# Temperature gradient equivalent to an electric current

**Student:** A current density is in A/m² and a temperature gradient is in K/m. In what sense can one equal the other?

**Lecturer:** In the drift they give to a dissolved atom. Each acts on the solute like a force, and two forces can be compared. The premises are these:

1. Everything varies along one axis, $x$. The solute is dilute, with $c$ atoms per volume, and its atoms move independently. The flux $J$ is counted relative to the host lattice, whose sites have uniform density.
2. Each small region has a temperature $T(x)$, and its transport coefficients are those of a uniform sample at that temperature.
3. The flux is of first order in the concentration gradient, the electric field and the temperature gradient. Stress gradients and other driving forces are absent.
4. The host conducts according to $E=\rho j+S\,dT/dx$, with resistivity $\rho$ and Seebeck coefficient $S$. The solute's own share of the current is left out.

The conventions are $e>0$, and $j>0$ for conventional current along $+x$. The field $E$ is the gradient of the electrons' electrochemical potential divided by $e$.

**Student:** Then write the flux.

**Lecturer:** Premise 3 gives three terms. Independent atoms make the last two proportional to $c$:

$$J=-D\frac{dc}{dx}+\frac{Dc}{k_BT}\left(Z^*eE-\frac{q^*}{T}\frac{dT}{dx}\right).$$

The first coefficient is the diffusivity $D$. The other two are written through an effective charge number $Z^*$ and an energy $q^*$, both of which carry a sign.

**Student:** Why the factor $D/k_BT$? You could have put anything there.

**Lecturer:** It makes the bracket a force. Apply a conservative force $f=-dU/dx$ to the solute at uniform temperature, and let its drift flux be $Mcf$. In equilibrium $c\propto e^{-U/k_BT}$, so $dc/dx=cf/k_BT$, and the flux vanishes:

$$0=-D\frac{cf}{k_BT}+Mcf\quad\Rightarrow\quad M=\frac{D}{k_BT}.$$

This is the Einstein relation. Thus $Z^*eE$ is the mechanical force that would produce the same drift as the field does. It includes the momentum that the conduction electrons hand to the atom, so $Z^*$ need not be the ion's valence.

## From field to current

**Student:** The result I want contains $\rho j$, and you have $E$. By premise 4 they differ when there is a temperature gradient. Have you lost the Seebeck field?

**Lecturer:** It goes into the thermal term. Insert premise 4:

$$Z^*e\left(\rho j+S\frac{dT}{dx}\right)-\frac{q^*}{T}\frac{dT}{dx}
=Z^*e\rho j-\frac{Q^*}{T}\frac{dT}{dx},\qquad Q^*=q^*-Z^*eST.$$

So the flux becomes

$$J=-D\frac{dc}{dx}+\frac{Dc}{k_BT}\left(Z^*e\rho j-\frac{Q^*}{T}\frac{dT}{dx}\right).$$

Here $Q^*$ is the heat of transport defined at zero current. For $Q^*>0$ the thermal drift points towards the cold side.

**Student:** Aren't $Z^*$ and $Q^*$ then just names for whatever makes the equation true?

**Lecturer:** Each name is fixed by its own condition. At uniform $T$ and $c$, the flux under a current defines $Z^*$. At $j=0$ and uniform $c$, the flux under a temperature gradient defines $Q^*$. The statement with content is that the same two coefficients describe the case in which both drives act. That follows from linearity, premise 3.

## A lattice in which the thermal force can be derived

**Student:** I accept a force from a field. A force from a temperature gradient still looks like bookkeeping. Can you get it from atoms that jump?

**Lecturer:** Take a model lattice with planes a distance $a$ apart and with $S=0$. An atom jumps to a given neighbouring plane at the rate

$$\Gamma(T)=\nu e^{-E_a/k_BT},$$

where $\nu$ and $E_a$ are uniform. Let the temperature that governs a jump be the one found a fraction $\theta$ of the way from its start to its end. A force $F$ lowers the barrier by $Fa/2$ for a jump along $+x$ and raises it by the same amount for a jump along $-x$.

A plane holds $ca$ solute atoms per area. The net flux between the planes at $x$ and $x+a$ is therefore

$$J=a\left[c(x)\,\Gamma(x+\theta a)\,e^{Fa/2k_BT}-c(x+a)\,\Gamma(x+a-\theta a)\,e^{-Fa/2k_BT}\right],$$

where $\Gamma(x)$ stands for $\Gamma(T(x))$.

**Student:** Expand it. I want to see where the signs come from.

**Lecturer:** To first order in $a$, with primes for $d/dx$, the two products in the bracket are

$$\text{forward: }\; c\Gamma+a\left(\theta c\Gamma'+\frac{c\Gamma F}{2k_BT}\right),$$

$$\text{backward: }\; c\Gamma+a\left(c'\Gamma+(1-\theta)c\Gamma'-\frac{c\Gamma F}{2k_BT}\right).$$

The terms $c\Gamma$ cancel in the difference, which leaves

$$J=a^2\left[-\Gamma c'-(1-2\theta)c\,\Gamma'+\frac{c\Gamma F}{k_BT}\right].$$

The chain rule gives $\Gamma'=\Gamma E_aT'/(k_BT^2)$. With $D=a^2\Gamma$,

$$J=-Dc'+\frac{Dc}{k_BT}\left[F-\frac{(1-2\theta)E_a}{T}\,T'\right].$$

This has the form of the general flux, with $F=Z^*e\rho j$ and

$$Q^*=(1-2\theta)E_a.$$

**Student:** So in this lattice the sign of $Q^*$ depends on where the activation energy is supplied?

**Lecturer:** Yes. If the temperature at the start governs the jump, $\theta=0$ and $Q^*=E_a$: atoms on the hot side jump more often, and the solute drifts to the cold side. If the temperature at the end governs it, $\theta=1$ and $Q^*=-E_a$, so the drift is reversed. At $\theta=1/2$ the thermal drift vanishes. The general result below leaves $Q^*$ as a signed, nonzero coefficient and doesn't require this lattice.

## The balance

**Student:** Now equate the two.

**Lecturer:** The drift velocity is the part of $J/c$ that remains when $c$ is uniform:

$$v=\frac{D}{k_BT}\left(Z^*e\rho j-\frac{Q^*}{T}\frac{dT}{dx}\right).$$

Both terms carry the same factor $D/k_BT$, so it cancels from the comparison. Their magnitudes agree when

$$|Z^*|e\rho|j|=\frac{|Q^*|}{T}\left|\frac{dT}{dx}\right|,$$

which gives

$$\boxed{\;\left|\frac{dT}{dx}\right|_{\rm eq}=\frac{|Z^*|\,e\rho\,|j|\,T}{|Q^*|}\;}$$

The temperature gradient on the left is equivalent to the current density $j$. Read in the other direction, a gradient $dT/dx$ is equivalent to the current density

$$|j|_{\rm eq}=\frac{|Q^*|}{|Z^*|e\rho T}\left|\frac{dT}{dx}\right|.$$

**Student:** And at that gradient the atoms stop drifting?

**Lecturer:** That depends on the signs. The two drifts oppose each other when $Z^*j$ and $Q^*\,dT/dx$ have the same sign, because the second term enters $v$ with a minus. Then they cancel at the equivalent gradient. If the signs differ, the drifts add, and at the equivalent gradient $v$ is twice the drift due to the current alone.

**Student:** Take the opposing case. How do I know which drive sets the direction?

**Lecturer:** Write $g=|dT/dx|$, let $g_{\rm eq}$ be the boxed value, and let $v_j=DZ^*e\rho j/k_BT$ be the drift due to the current alone. Factoring $v_j$ out of $v$ gives

$$v=v_j\left(1-\frac{g}{g_{\rm eq}}\right).$$

For $g<g_{\rm eq}$ the solute drifts the way the current drives it. For $g>g_{\rm eq}$ the bracket is negative, and the temperature gradient sets the direction.

**Student:** You speak of drift, but what builds up at an interface is set by the whole flux. Doesn't diffusion spoil the criterion?

**Lecturer:** Diffusion responds to the concentration profile that the drift creates. With uniform $c$ the flux is $cv$, so it has the sign of $v$. If both ends of the joint block the solute, the stationary state has $J=0$ everywhere, and

$$\frac{d\ln c}{dx}=\frac{v}{D}.$$

Since $D>0$, the concentration rises in the direction of $v$. The criterion therefore also tells at which end the solute collects, provided $v$ keeps one sign through the joint.

**Student:** Which $T$ goes into the formula? The two ends of the joint are at different temperatures.

**Lecturer:** The local one, by premise 2. If $\rho$, $Z^*$ and $Q^*$ are uniform, $g_{\rm eq}$ is proportional to $T$ and is largest at the hot face. With a uniform gradient and opposing drives, it is enough to test that face: if the thermal drift wins there, it wins throughout the joint.

## Ni solute in Sn beneath a hot chip

**Student:** Put it under a chip, then.

**Lecturer:** Let $x$ run from the chip down to the substrate through a joint 50 µm high. The chip side is at 410 K and the substrate side at 390 K, with a linear profile between them. A current density of 10000 A/cm² flows from the chip to the substrate.

The solute is Ni and the host is Sn, treated as a model system with uniform assumed parameters:

| Quantity | Assumed value |
|---|---|
| effective charge number $Z^*$ | −10 |
| heat of transport $Q^*$ | 0.2 eV |
| resistivity $\rho$ | 0.15 Ω µm |

**Student:** Signs first. Do the drives oppose each other?

**Lecturer:** They do. With $Z^*<0$ and $j>0$, the current drives Ni towards the chip. With $Q^*>0$ and the chip side hot, the temperature gradient drives it towards the substrate.

At mid-height the temperature is 400 K. The force due to the current is

$$Z^*e\rho j=$$ −150 eV/m.

The equivalent gradient follows from the boxed formula:

$$g_{\rm eq}=\frac{|Z^*|e\rho jT}{Q^*}=$$ 0.300 K/µm.

**Student:** And the gradient that the joint has?

**Lecturer:** The temperature difference divided by the height is 0.400 K/µm, which is above $g_{\rm eq}$. The thermal force at mid-height is 200 eV/m, and the sum of the two forces is 50 eV/m. The sum is positive, so Ni drifts towards the substrate, against the drift that the current alone would give.

**Student:** Does that hold at the hot face, where you said the test is hardest?

**Lecturer:** There $g_{\rm eq}$ is 0.307 K/µm, still below the gradient in the joint. In this model the drift therefore points to the substrate at every height.

**Student:** How much current would it take to stop the drift at mid-height?

**Lecturer:** Keep the temperatures fixed and use the inverse formula. The current density equivalent to this gradient is 1.33 × 10⁴ A/cm². Above it, Ni at mid-height drifts towards the chip. These values belong to the model with its assumed $Z^*$, $Q^*$ and $\rho$.

The line for $g_{\rm eq}$ rises in proportion to the current density and meets the joint's gradient of 0.400 K/µm at 1.33 × 10⁴ A/cm². It is plotted for mid-height, at 400 K, with $Z^*=$ −10, $Q^*=$ 0.2 eV and $\rho=$ 0.15 Ω µm held fixed. Above the line, where the point for the joint lies, Ni drifts towards the substrate; below it, Ni drifts towards the chip.

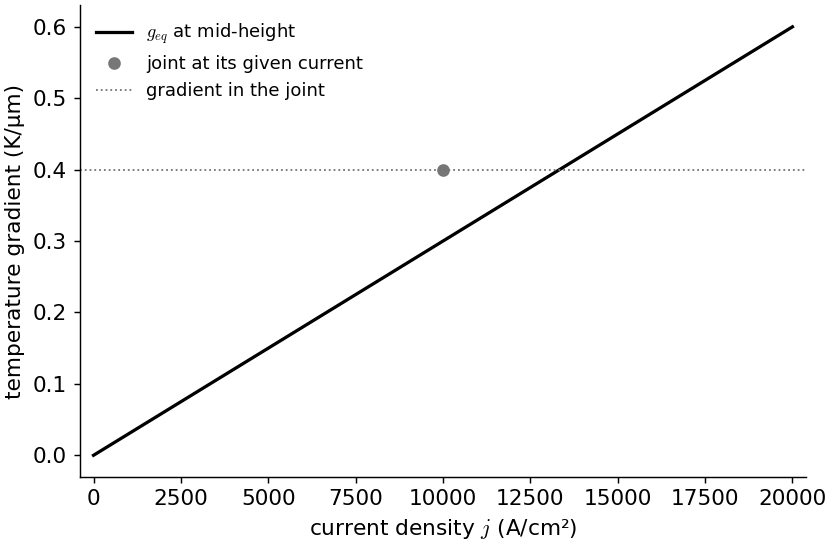

